\section*{Appendix: Response of a gallium standard on quartz to changed excitation conditions}

\subsection*{The question}

A flat quartz carrier bears a dilute gallium standard. A parallel, monochromatic X-ray beam of photon energy 17.5 keV strikes it at a glancing angle of 1.3 mrad and is totally reflected. One condition is then changed while the others keep their values:
\begin{enumerate}
\item[(a)] the photon energy is raised to 21.0 keV;
\item[(b)] the quartz is replaced by a model carrier whose electron density is assumed to be 0.75 times that of the quartz;
\item[(c)] the glancing angle is doubled;
\item[(d)] the gallium, at first a film much thinner than the period of the standing wave, is spread evenly in height, first over half a period and then over a whole one.
\end{enumerate}
What are the sign and size of the change in the intensity depth $\Lambda$ inside the carrier, and in the excitation factor $S$, the mean intensity at the gallium atoms in units of the incident intensity?

At fixed photon energy the fluorescence excited per gallium atom is proportional to $S$. In change (a) the photoionization cross section enters as a separate factor, and the comparison there concerns $S$ alone. Both photon energies are taken to lie above the threshold of the recorded gallium line.

\subsection*{Premises and fields}

The carrier is smooth, thick and free of absorption, and its electrons scatter as free electrons. The deposit is so dilute that it leaves the field unchanged. The electric field is perpendicular to the plane of incidence, the time factor is $e^{-i\omega t}$, and angles are in radians. The refractive index is
\begin{equation}
n=1-\delta,\qquad \delta=\frac{r_e n_e\lambda^2}{2\pi},
\label{eq:index}
\end{equation}
with $r_e$ the classical electron radius, $n_e$ the electron density and $\lambda$ the vacuum wavelength. Leading order in $\delta$ and $\theta^2$ is kept throughout.

Let $z$ be the height above the surface, $k=2\pi/\lambda=E/(\hbar c)$ and $q=k\theta$. The component of the wave vector along the surface is the same on both sides. The squared normal component is therefore $q^2$ in vacuum and $k^2(\theta^2-2\delta)=q^2-q_c^2$ in the carrier, where
\begin{equation}
q_c^2=2\delta k^2=4\pi r_e n_e .
\label{eq:qc}
\end{equation}
It changes sign at the critical angle
\begin{equation}
\theta_c=\frac{q_c}{k}=\sqrt{2\delta}=\lambda\sqrt{\frac{r_e n_e}{\pi}} .
\label{eq:thetac}
\end{equation}

For $q<q_c$ put $\kappa=\sqrt{q_c^2-q^2}$. The field is
\begin{equation}
\psi(z)=
\begin{cases}
e^{-iqz}+r\,e^{iqz}, & z>0,\\
t\,e^{\kappa z}, & z<0 .
\end{cases}
\label{eq:field}
\end{equation}
Continuity of $\psi$ and $d\psi/dz$ at $z=0$ requires $1+r=t$ and $-iq(1-r)=\kappa t$, so that
\begin{equation}
r=\frac{q-i\kappa}{q+i\kappa},\qquad R=|r|^2=1 .
\label{eq:r}
\end{equation}

The intensity in the carrier falls as $e^{2\kappa z}$. With $x=\theta/\theta_c=q/q_c$, its $1/e$ depth is
\begin{equation}
\Lambda=\frac{1}{2\kappa}=\frac{\Lambda_0}{\sqrt{1-x^2}},\qquad
\Lambda_0=\frac{1}{4\sqrt{\pi r_e n_e}} .
\label{eq:depth}
\end{equation}
The limit $\Lambda_0$ for $\theta\to0$ does not contain the wavelength. At the surface,
\begin{equation}
S_{\rm film}=|1+r|^2=\frac{4q^2}{q^2+\kappa^2}=4x^2 ,
\label{eq:film}
\end{equation}
which rises to 4 at the critical angle.

Above the surface, set $\alpha=\arccos x$. Then $q=q_c\cos\alpha$, $\kappa=q_c\sin\alpha$ and $r=e^{-2i\alpha}$, which gives
\begin{equation}
|\psi(z)|^2=4\cos^2(qz-\alpha),\qquad P=\frac{\pi}{q}=\frac{\lambda}{2\theta},
\label{eq:sw}
\end{equation}
where $P$ is the period. For gallium spread evenly from the surface to height $H$, integration yields
\begin{equation}
S(H)=2+\frac{\sin(2qH-2\alpha)+\sin 2\alpha}{qH} .
\label{eq:layer}
\end{equation}
The second term is at most $2/(qH)$ in magnitude and vanishes when $H$ is a whole number of periods. A deposit many periods tall therefore has
\begin{equation}
S_{\rm tall}=1+R ,
\label{eq:tall}
\end{equation}
equal to 2 in total reflection. The same expression holds for $R<1$, because the interference term averages to zero over each period.

\subsection*{The starting state}

The electron density follows from the hexagonal lattice constants $a=$ 4.9137 \AA\ and $c=$ 5.4047 \AA\ of $\alpha$-quartz at 298 K (compiled values listed by Sutter, 2016). The cell is assumed to hold 3 formula units SiO$_2$, each with $14+2\times8=30$ electrons. With the cell volume $\tfrac{\sqrt3}{2}a^2c$ this gives $n_e=$ 796 nm$^{-3}$.

Equation~\eqref{eq:thetac} then gives $\theta_c=$ 1.89 mrad, and the starting angle corresponds to $x=$ 0.687. The limiting depth is $\Lambda_0=$ 2.98 nm, and the depth at the starting angle is $\Lambda=$ 4.09 nm. The standing wave has the period $P=$ 27.2 nm. A thin film has $S_{\rm film}=$ 1.89, slightly less than the value 2 of a tall deposit.

\subsection*{Prediction by reasoning}

Energy and angle enter $\Lambda$ and $S$ through the product $q=k\theta$, while the carrier enters through $q_c$. 

\paragraph{(a) Higher photon energy.} The product $q$ rises and $q_c$ stays. The decay constant $\kappa$ falls, so the wave reaches deeper, and the film moves closer to the maximum at the critical angle, so $S_{\rm film}$ rises. A tall deposit keeps $S=2$ as long as reflection remains total. The wavelength independence of $\Lambda_0$ does not contradict the deeper reach: it refers to vanishing angle, whereas here the angle is finite and fixed. If the angle were reset to keep $x$ constant, $\Lambda$ would not change at all.

\paragraph{(b) Lower electron density.} Now $q_c$ falls and $q$ stays. Again $\kappa$ falls and $x$ rises, so $\Lambda$ and $S_{\rm film}$ both grow, while a tall deposit keeps $S=2$ in total reflection. For small changes the two levers compare as
\begin{equation}
\frac{\partial\ln\Lambda}{\partial\ln E}=\frac{x^2}{1-x^2},\qquad
\frac{\partial\ln\Lambda}{\partial\ln n_e}=-\frac{1}{2(1-x^2)} .
\label{eq:sens}
\end{equation}
The density is the stronger lever on the depth when $x^2<1/2$, which holds in the starting state. For the film the order is reversed: $S_{\rm film}$ varies as $E^2$ but as $n_e^{-1}$.

\paragraph{(c) Doubled angle.} Since $x>1/2$ at the start, doubling carries the beam past the critical angle. The wave in the carrier then propagates, and without absorption it has no finite depth. Reflection is partial, so a tall deposit loses excitation. For the film the sign is not evident, because $S_{\rm film}$ first climbs to 4 and then declines. With $q'=\sqrt{q^2-q_c^2}$, the field above the critical angle obeys
\begin{equation}
r=\frac{q-q'}{q+q'},\qquad S_{\rm film}=\frac{4q^2}{(q+q')^2} .
\label{eq:above}
\end{equation}
Equating the values before and after doubling gives
\begin{equation}
4x^2=\frac{16x^2}{\left(2x+\sqrt{4x^2-1}\right)^2}
\;\Longrightarrow\;\sqrt{4x^2-1}=2-2x
\;\Longrightarrow\; x=\frac58 .
\label{eq:double}
\end{equation}
In the range $1/2<x<1$ the value before doubling increases with $x$ and the value after doubling decreases. The film therefore gains for $x<5/8$ and loses for $x>5/8$. The starting state lies on the losing side.

The excitation factor $S$ is plotted against the glancing angle for a thin film and a tall deposit on quartz, at a fixed photon energy of 17.5 keV. The film curve climbs to 4 at the critical angle and then declines, while the tall deposit stays at 2 up to that angle and falls towards 1 beyond it. Doubling the starting angle of 1.3 mrad carries the film over the maximum to a value below the initial one.

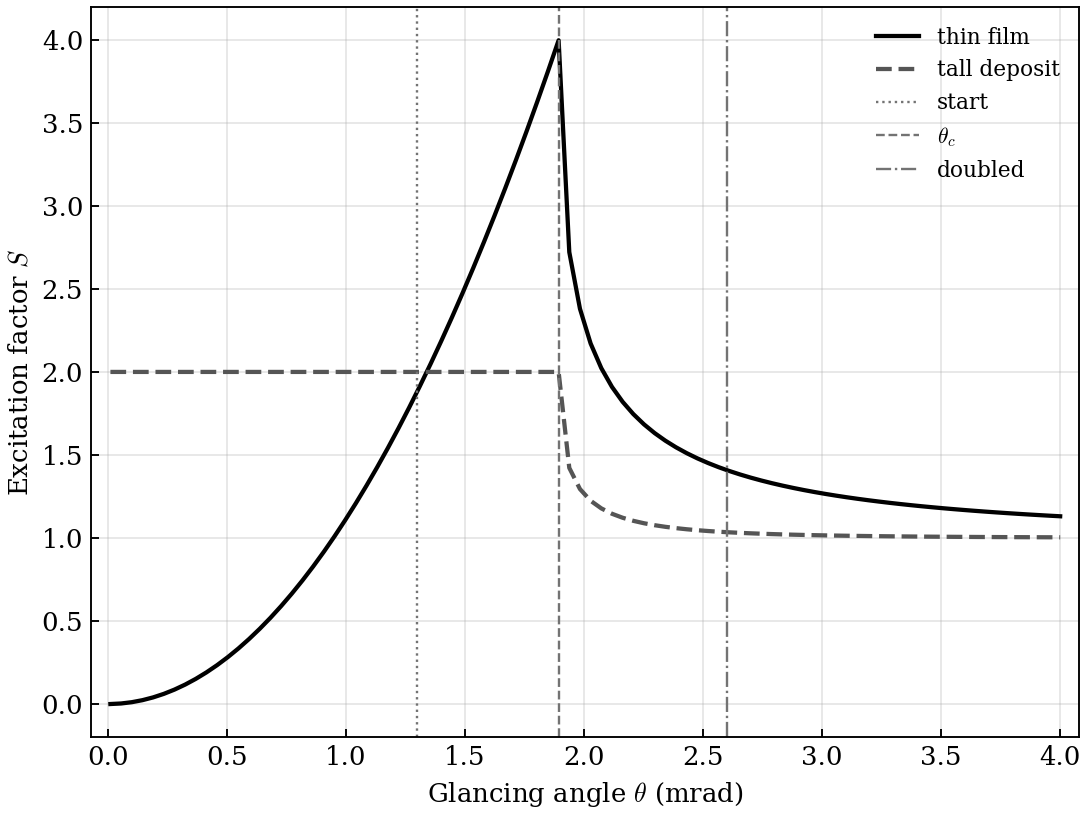

\paragraph{(d) Gallium spread in height.} The carrier field, and with it $\Lambda$, is unchanged. At the surface the argument of the cosine in Eq.~\eqref{eq:sw} is $-\alpha$. It moves towards zero with height, so the first atoms lifted off the surface enter stronger field and $S$ rises. Spreading over a whole period includes the node as well and brings $S$ to 2. Compared with the film, this final value is a gain if $4x^2<2$, that is for $x^2<1/2$, and a loss if $x^2>1/2$.

\subsection*{Calculation}

Let the energy change by a factor $g$ and the density by a factor $\nu$, each alone. As long as reflection remains total, Eqs.~\eqref{eq:depth} and \eqref{eq:film} give
\begin{equation}
\frac{\Lambda_a}{\Lambda}=\sqrt{\frac{1-x^2}{1-g^2x^2}},\quad
\frac{S_a}{S_{\rm film}}=g^2;\qquad
\frac{\Lambda_b}{\Lambda}=\sqrt{\frac{1-x^2}{\nu-x^2}},\quad
\frac{S_b}{S_{\rm film}}=\frac1\nu ,
\label{eq:ratios}
\end{equation}
where $x$ is the starting value and $S_a$, $S_b$ refer to the film. The conditions $gx<1$ and $x^2<\nu$ are both met. The results for changes (a) to (c) are:

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $\Lambda$ (nm) & $S_{\rm film}$ & $S_{\rm tall}$\\
\hline
Starting state & 4.09 & 1.89 & 2\\
(a) energy raised & 5.25 & 2.71 & 2\\
(b) density lowered & 5.64 & 2.51 & 2\\
(c) angle doubled & no decay & 1.41 & 1.03\\
\hline
\end{tabular}
\end{center}

In change (a) the depth grows by 28.3 per cent and the film excitation by 44.0 per cent. In change (b) the corresponding gains are 37.7 and 33.3 per cent. In change (c) the reflectivity drops to 0.0349. The film loses 25.3 per cent of its excitation and the tall deposit 48.3 per cent.

For change (d), the first antinode lies at the height $\alpha/q=$ 7.06 nm. Putting $H=P/2$ in Eq.~\eqref{eq:layer} gives
\begin{equation}
S(P/2)=2+\frac{4}{\pi}\sin2\alpha=2+\frac{8}{\pi}\,x\sqrt{1-x^2},\qquad S(P)=2 .
\label{eq:half}
\end{equation}
The excitation factor thus goes from 1.89 for the film to 3.27 for the half-period layer, and back to 2 for the full period. The first step is a gain of 73.5 per cent; the net gain over the film is 6.08 per cent.

The sign of that net change depends on the photon energy. At 21.0 keV and the original angle, $x^2$ exceeds $1/2$. Spreading the film over a whole period of the new standing wave then lowers the excitation factor from 2.71 to 2, a loss of 26.3 per cent. Equal amounts of gallium in a film and in a tall deposit are excited equally at $\theta=\theta_c/\sqrt2$, which for the starting energy is 1.34 mrad.